Dear colleague,

For your cobalt filament in CoO, measured at ambient temperatures from 100 K to 400 K, I derive the voltage at which Joule heat brings the hottest part of the filament to a critical temperature $T_{\rm crit}$. The answer, under the premises listed next, is $V_{\rm reset}=2\sqrt{L_0(T_{\rm crit}^2-T_0^2)}$. It contains neither the length nor the width nor the shape of the filament. The reset current does depend on them, through the resistance of the hot filament.

\section*{Premises and conventions}

\begin{enumerate}
\item The filament is a connected piece of homogeneous metal. Its surface consists of two contacts, $A$ and $B$, and a side surface $S$. The voltage is swept so slowly that the filament is in a steady state at each voltage.
\item Ohm's law and Fourier's law hold locally, with the current density $\mathbf J=-\sigma\nabla\phi$ and the heat flux $\mathbf q=-\kappa\nabla T$. The conductivities $\sigma(T)$ and $\kappa(T)$ are positive scalars that depend on the local temperature. Thermoelectric terms are left out, so Joule heat is the one heat source.
\item Contact $A$ has the potential $-V/2$ and contact $B$ has $+V/2$. Both are held at the ambient temperature $T_0$. Here $V$ is the voltage across the filament itself.
\item Neither current nor heat crosses the side surface: $\mathbf n\cdot\mathbf J=0$ and $\mathbf n\cdot\mathbf q=0$ on $S$, where $\mathbf n$ is the outward normal. All heat therefore leaves through the contacts.
\item The metal obeys the Wiedemann--Franz law $\kappa=L_0\sigma T$ with the Sommerfeld value $L_0=\pi^2k_{\rm B}^2/(3e^2)$. I shall say where this premise enters.
\item Reset begins when the hottest point reaches $T_{\rm crit}>T_0$. This temperature is the same for all filament sizes, ambient temperatures and polarities.
\end{enumerate}

The resistivity is $\rho=1/\sigma$. The fields are taken to be smooth enough for the divergence theorem.

\section*{From two field equations to one}

In the steady state charge does not accumulate, so $\nabla\cdot\mathbf J=0$, or
\begin{equation}
\nabla\cdot(\sigma\nabla\phi)=0 .
\label{eq:charge}
\end{equation}
The heat that flows out of a volume element equals the Joule heat released in it, $\nabla\cdot\mathbf q=\mathbf J\cdot(-\nabla\phi)=\sigma|\nabla\phi|^2$. With Fourier's law this becomes
\begin{equation}
\nabla\cdot(\kappa\nabla T)+\sigma|\nabla\phi|^2=0 .
\label{eq:heat}
\end{equation}

Both terms can be written as divergences with the same coefficient $\sigma$. For the first term, define a function of temperature with the dimension of a squared voltage,
\begin{equation}
\Theta(T)=\int_{T_0}^{T}\rho(T')\,\kappa(T')\,dT' .
\label{eq:theta}
\end{equation}
The chain rule gives $\nabla\Theta=\rho\kappa\nabla T$, and therefore $\kappa\nabla T=\sigma\nabla\Theta$. For the second term, the product rule and equation (\ref{eq:charge}) give
\begin{equation}
\nabla\cdot\left(\sigma\nabla\frac{\phi^2}{2}\right)
=\nabla\cdot(\phi\,\sigma\nabla\phi)
=\sigma|\nabla\phi|^2+\phi\,\nabla\cdot(\sigma\nabla\phi)
=\sigma|\nabla\phi|^2 .
\label{eq:product}
\end{equation}
Inserting both into equation (\ref{eq:heat}) leaves
\begin{equation}
\nabla\cdot(\sigma\nabla u)=0,\qquad
u=\Theta(T)+\frac{\phi^2}{2}-\frac{V^2}{8} .
\label{eq:u}
\end{equation}
The constant $V^2/8$ does not affect the gradient. I subtract it because it makes $u$ vanish on the contacts: there $T=T_0$, so $\Theta=0$, and $\phi^2/2=V^2/8$ on both.

On the side surface, the normal component of $\sigma\nabla u$ is
\begin{equation}
\mathbf n\cdot\sigma\nabla u
=\mathbf n\cdot\kappa\nabla T+\phi\,\mathbf n\cdot\sigma\nabla\phi
=-\mathbf n\cdot\mathbf q-\phi\,\mathbf n\cdot\mathbf J=0 .
\label{eq:side}
\end{equation}

Now multiply $\nabla\cdot(\sigma\nabla u)=0$ by $u$, integrate over the filament volume $\Omega$, and apply the divergence theorem:
\begin{equation}
\int_\Omega\sigma|\nabla u|^2\,d^3r
=\oint_{\partial\Omega}u\,\sigma\,\mathbf n\cdot\nabla u\;dS=0 .
\label{eq:unique}
\end{equation}
The surface integral vanishes on the contacts because $u=0$ there, and on the side because of equation (\ref{eq:side}). Since $\sigma>0$, the left side can vanish only if $\nabla u=0$ throughout the filament. The filament is connected, so $u$ is constant, and its value on the contacts makes the constant zero. Hence at each point
\begin{equation}
\int_{T_0}^{T}\rho\kappa\,dT'=\frac{V^2}{8}-\frac{\phi^2}{2} .
\label{eq:kohl}
\end{equation}
This is the Kohlrausch relation. Surfaces of equal potential are surfaces of equal temperature, whatever the shape of the filament.

The relation also tells you where the heat goes. Its gradient is $\rho\kappa\nabla T=-\phi\nabla\phi$. Multiplication by $-\sigma$ gives
\begin{equation}
\mathbf q=-\kappa\nabla T=\sigma\phi\nabla\phi=-\phi\,\mathbf J .
\label{eq:flux}
\end{equation}
Heat thus flows along the current lines, and its direction changes at $\phi=0$. If $I$ is the total current, it enters at $B$ and leaves at $A$. Integrating $\mathbf n\cdot\mathbf q$ over each contact shows that each receives the heat current $IV/2$, half of the total power.

\section*{The maximum temperature}

The integrand $\rho\kappa$ is positive, so the left side of equation (\ref{eq:kohl}) grows with $T$. The right side is largest where $\phi=0$. This value does occur in the filament, because $\phi$ is continuous and runs from $-V/2$ to $V/2$ in a connected body. The maximum temperature therefore satisfies
\begin{equation}
\int_{T_0}^{T_{\max}}\rho\kappa\,dT=\frac{V^2}{8} .
\label{eq:max}
\end{equation}

If $\rho\kappa$ is independent of temperature, the integral is $\rho\kappa(T_{\max}-T_0)$, and
\begin{equation}
T_{\max}-T_0=\frac{V^2}{8\rho\kappa} .
\label{eq:const}
\end{equation}

For your metal filament I use premise 5 instead. It gives $\rho\kappa=L_0T$, and the integral is $L_0(T_{\max}^2-T_0^2)/2$. Equating this to $V^2/8$ yields
\begin{equation}
T_{\max}^2=T_0^2+\frac{V^2}{4L_0} .
\label{eq:wf}
\end{equation}
The resistivity has dropped out, along with its temperature dependence. With an upper limit $T$ in place of $T_{\max}$, the same integral turns equation (\ref{eq:kohl}) into the temperature at potential $\phi$:
\begin{equation}
T(\phi)^2=T_{\max}^2-\frac{\phi^2}{L_0} .
\label{eq:profile}
\end{equation}

\section*{The reset voltage}

According to equation (\ref{eq:wf}), $T_{\max}$ rises steadily with $V$. In an upward sweep it first equals $T_{\rm crit}$ at
\begin{equation}
V_{\rm reset}=2\sqrt{L_0\left(T_{\rm crit}^2-T_0^2\right)} .
\label{eq:reset}
\end{equation}
Three consequences bear on your measurement.

First, the reset is unipolar. Reversing the voltage changes the sign of $\phi$, but the temperature depends on $\phi^2$. Both polarities reset at the same magnitude of voltage.

Second, squaring equation (\ref{eq:reset}) gives
\begin{equation}
V_{\rm reset}^2=4L_0T_{\rm crit}^2-4L_0T_0^2 .
\label{eq:line}
\end{equation}
A plot of $V_{\rm reset}^2$ against $T_0^2$ is a straight line with slope $-4L_0$, where $4L_0=0.0977$ mV$^2$/K$^2$. The slope contains no adjustable parameter, and the intercept gives $T_{\rm crit}$. A different slope would contradict at least one of the premises.

Third, the oxide can enter equation (\ref{eq:reset}) only through $T_{\rm crit}$, which premise 6 keeps the same at all ambient temperatures. The N\'eel temperature of CoO, 289.7 K (compiled value listed by Pokhilko, 2023), lies inside your ambient range. If the premises hold on both sides of it, $V_{\rm reset}(T_0)$ has neither a step nor a kink there.

\section*{The reset current}

At reset, the current is by definition of the resistance
\begin{equation}
I_{\rm reset}=\frac{V_{\rm reset}}{R_{\rm on}} ,
\label{eq:ireset}
\end{equation}
provided that $R_{\rm on}$ is the resistance of the hot filament at that voltage. A low-voltage reading gives another quantity, the resistance $R_0$ of the filament at the uniform temperature $T_0$. The two can be related without knowing the shape.

By the maximum principle for equation (\ref{eq:charge}) with an insulated side, $\phi$ stays between $-V/2$ and $V/2$. Equation (\ref{eq:kohl}) makes $T$, and hence $\sigma$, a function of $\phi$. Define
\begin{equation}
w(\phi)=\int_0^\phi\frac{\sigma(T(\phi'))}{\sigma(T_0)}\,d\phi' .
\label{eq:w}
\end{equation}
Then $\sigma(T)\nabla\phi=\sigma(T_0)\nabla w$. The function $w$ therefore obeys the charge equation of a filament at uniform temperature $T_0$, with the same insulated side and the same current density. Since $T(\phi)$ is even in $\phi$, $w$ is odd, and its contact values are $\pm W/2$ with
\begin{equation}
W=\int_{-V/2}^{V/2}\frac{\sigma(T(\phi))}{\sigma(T_0)}\,d\phi .
\label{eq:bigw}
\end{equation}
The current is that of the cold filament at the voltage $W$, namely $I=W/R_0$.

If the resistivity does not depend on temperature, then $W=V$ and $R_{\rm on}=R_0$. As a second case, take $\rho=bT$ with a constant $b$. Then $\sigma(T)/\sigma(T_0)=T_0/T$, and equation (\ref{eq:profile}) at reset gives
\begin{equation}
W=\int_{-V_{\rm reset}/2}^{V_{\rm reset}/2}
\frac{T_0\,d\phi}{\sqrt{T_{\rm crit}^2-\phi^2/L_0}} .
\label{eq:wint}
\end{equation}
Substitute $\phi=\sqrt{L_0}\,T_{\rm crit}\sin\alpha$. The root becomes $T_{\rm crit}\cos\alpha$ and $d\phi=\sqrt{L_0}\,T_{\rm crit}\cos\alpha\,d\alpha$, so the integrand reduces to $\sqrt{L_0}\,T_0\,d\alpha$. At the upper limit, equation (\ref{eq:reset}) gives $\sin\alpha=\sqrt{1-T_0^2/T_{\rm crit}^2}$. The limits are therefore $\pm\theta$, where
\begin{equation}
\theta=\arccos\frac{T_0}{T_{\rm crit}} .
\label{eq:angle}
\end{equation}
The integral is $W=2\sqrt{L_0}\,T_0\theta$, and the current follows:
\begin{equation}
I_{\rm reset}=\frac{2\sqrt{L_0}\,T_0\,\theta}{R_0} .
\label{eq:current}
\end{equation}
Because $V_{\rm reset}=2\sqrt{L_0}\,T_{\rm crit}\sin\theta$ and $T_0=T_{\rm crit}\cos\theta$, the ratio of hot to cold resistance is
\begin{equation}
\frac{R_{\rm on}}{R_0}=\frac{V_{\rm reset}}{W}=\frac{\tan\theta}{\theta} .
\label{eq:ratio}
\end{equation}
It exceeds 1, since $\tan\theta>\theta$ for $0<\theta<\pi/2$.

Now enlarge all lengths of a filament by a factor $s$ and keep the voltage. Potential and temperature are the same at corresponding points, the gradients fall by $1/s$, and the areas grow by $s^2$. The current grows by $s$, and both resistances fall by $1/s$. Size thus enters the reset current but leaves the reset voltage alone.

One caution concerns your leads. If an ohmic resistance $R_{\rm s}$ lies in series with the filament, the source voltage at reset is
\begin{equation}
V_{\rm source}=V_{\rm reset}\left(1+\frac{R_{\rm s}}{R_{\rm on}}\right) .
\label{eq:series}
\end{equation}
This voltage depends on filament size through $R_{\rm on}$. The straight line of equation (\ref{eq:line}) applies after the drop $I_{\rm reset}R_{\rm s}$ has been subtracted.

\section*{Two shapes solved directly}

\textit{A uniform wire with $\rho=bT$.} Let the wire extend from $z=-\ell/2$ to $z=\ell/2$ and carry a current density of magnitude $j$. The Wiedemann--Franz law makes $\kappa=L_0/b$ constant, and the heat equation is
\begin{equation}
\frac{L_0}{b}\frac{d^2T}{dz^2}+j^2bT=0 .
\label{eq:wire}
\end{equation}
Its symmetric solution is $T=T_{\max}\cos(kz)$ with $k=jb/\sqrt{L_0}$. At reset $T_{\max}=T_{\rm crit}$, and the end condition $T=T_0$ requires $k\ell/2=\theta$. The voltage is the integral of $j\rho$ along the wire,
\begin{equation}
V=\int_{-\ell/2}^{\ell/2}jb\,T_{\rm crit}\cos(kz)\,dz
=2\sqrt{L_0}\,T_{\rm crit}\sin\theta ,
\label{eq:wirev}
\end{equation}
which is equation (\ref{eq:reset}). For a cross-section $a$, the cold resistance is $R_0=bT_0\ell/a$. Then $IR_0=jbT_0\ell=2\sqrt{L_0}\,T_0\theta$, in agreement with equation (\ref{eq:current}).

\textit{A cone with constant $\rho$.} Let the contacts be spherical caps at distances $r_1<r_2$ from the apex. A radial potential leaves the side insulated, because its gradient is parallel to the side. The solution of equation (\ref{eq:charge}) with the required contact values is
\begin{equation}
\phi(r)=V\left(\frac{1/r_1-1/r}{1/r_1-1/r_2}-\frac12\right) .
\label{eq:cone}
\end{equation}
Since $\kappa\nabla T=\sigma L_0\nabla T^2/2$, the temperature of equation (\ref{eq:profile}) satisfies the heat equation:
\begin{equation}
\frac{L_0}{2r^2}\frac{d}{dr}\left(r^2\frac{dT^2}{dr}\right)
=-\frac{1}{r^2}\frac{d}{dr}\left(r^2\phi\frac{d\phi}{dr}\right)
=-\left(\frac{d\phi}{dr}\right)^2 .
\label{eq:coneheat}
\end{equation}
The hottest surface, $\phi=0$, lies at $r_*=2r_1r_2/(r_1+r_2)$. Its distance from the narrow contact is $r_*-r_1=r_1(r_2-r_1)/(r_1+r_2)$, less than half the filament length. The taper moves the place where reset begins towards the narrow end and leaves its voltage unchanged.

\section*{Numerical illustration for your ambient range}

I take a model cobalt filament in CoO that obeys all six premises and has $\rho=bT$. Two parameters are assumed: a critical temperature $T_{\rm crit}=600$ K and a cold resistance of 100 $\Omega$ at 300 K. At other ambient temperatures $R_0$ is proportional to $T_0$. Equations (\ref{eq:reset}), (\ref{eq:current}) and (\ref{eq:ireset}) then give the following values.

\begin{center}
\begin{tabular}{ccccc}
$T_0$ (K) & $V_{\rm reset}$ (mV) & $R_0$ ($\Omega$) & $R_{\rm on}$ ($\Omega$) & $I_{\rm reset}$ (mA)\\
\hline
100 & 185 & 33.3 & 141 & 1.32\\
200 & 177 & 66.7 & 153 & 1.15\\
300 & 162 & 100 & 165 & 0.982\\
400 & 140 & 133 & 177 & 0.789
\end{tabular}
\end{center}

Warming the surroundings from 100 K to 400 K lowers the model's reset voltage by 45.1 mV. At 100 K the hot resistance is 4.22 times the cold one, so dividing $V_{\rm reset}$ by $R_0$ would overstate the reset current by that factor. A filament of the same metal with all lengths doubled, at an ambient temperature of 300 K, still resets at 162 mV, but its reset current is 1.96 mA instead of 0.982 mA.

The warmer the surroundings, the lower the voltage at which the hottest point reaches $T_{\rm crit}$, although the curves draw closer together as the voltage rises. They show $T_{\max}$ from equation (\ref{eq:wf}) against the filament voltage $V$ for the four ambient temperatures of the table. The horizontal line marks the assumed $T_{\rm crit}=600$ K, and each curve crosses it at its $V_{\rm reset}$.

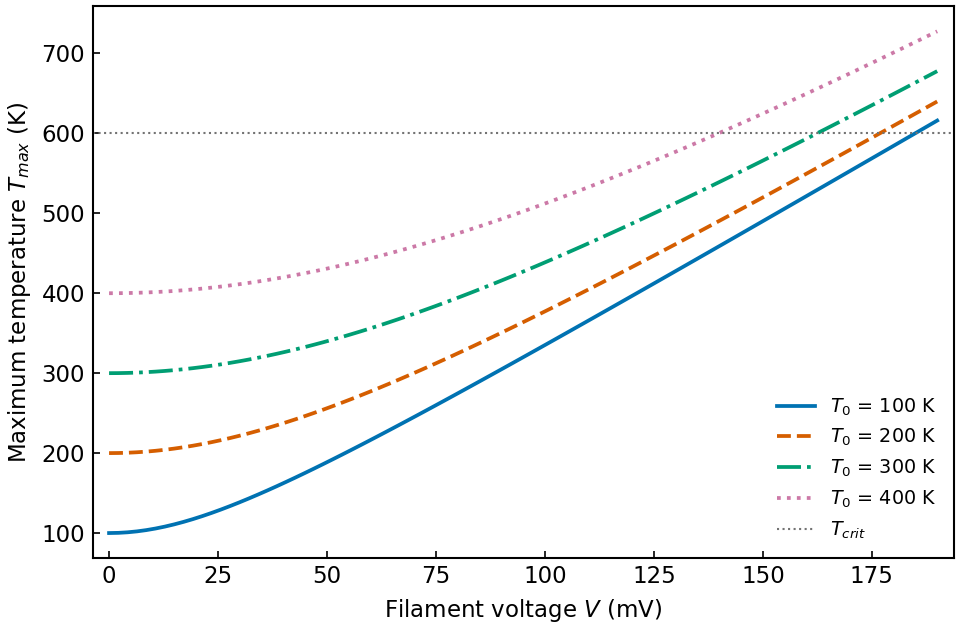

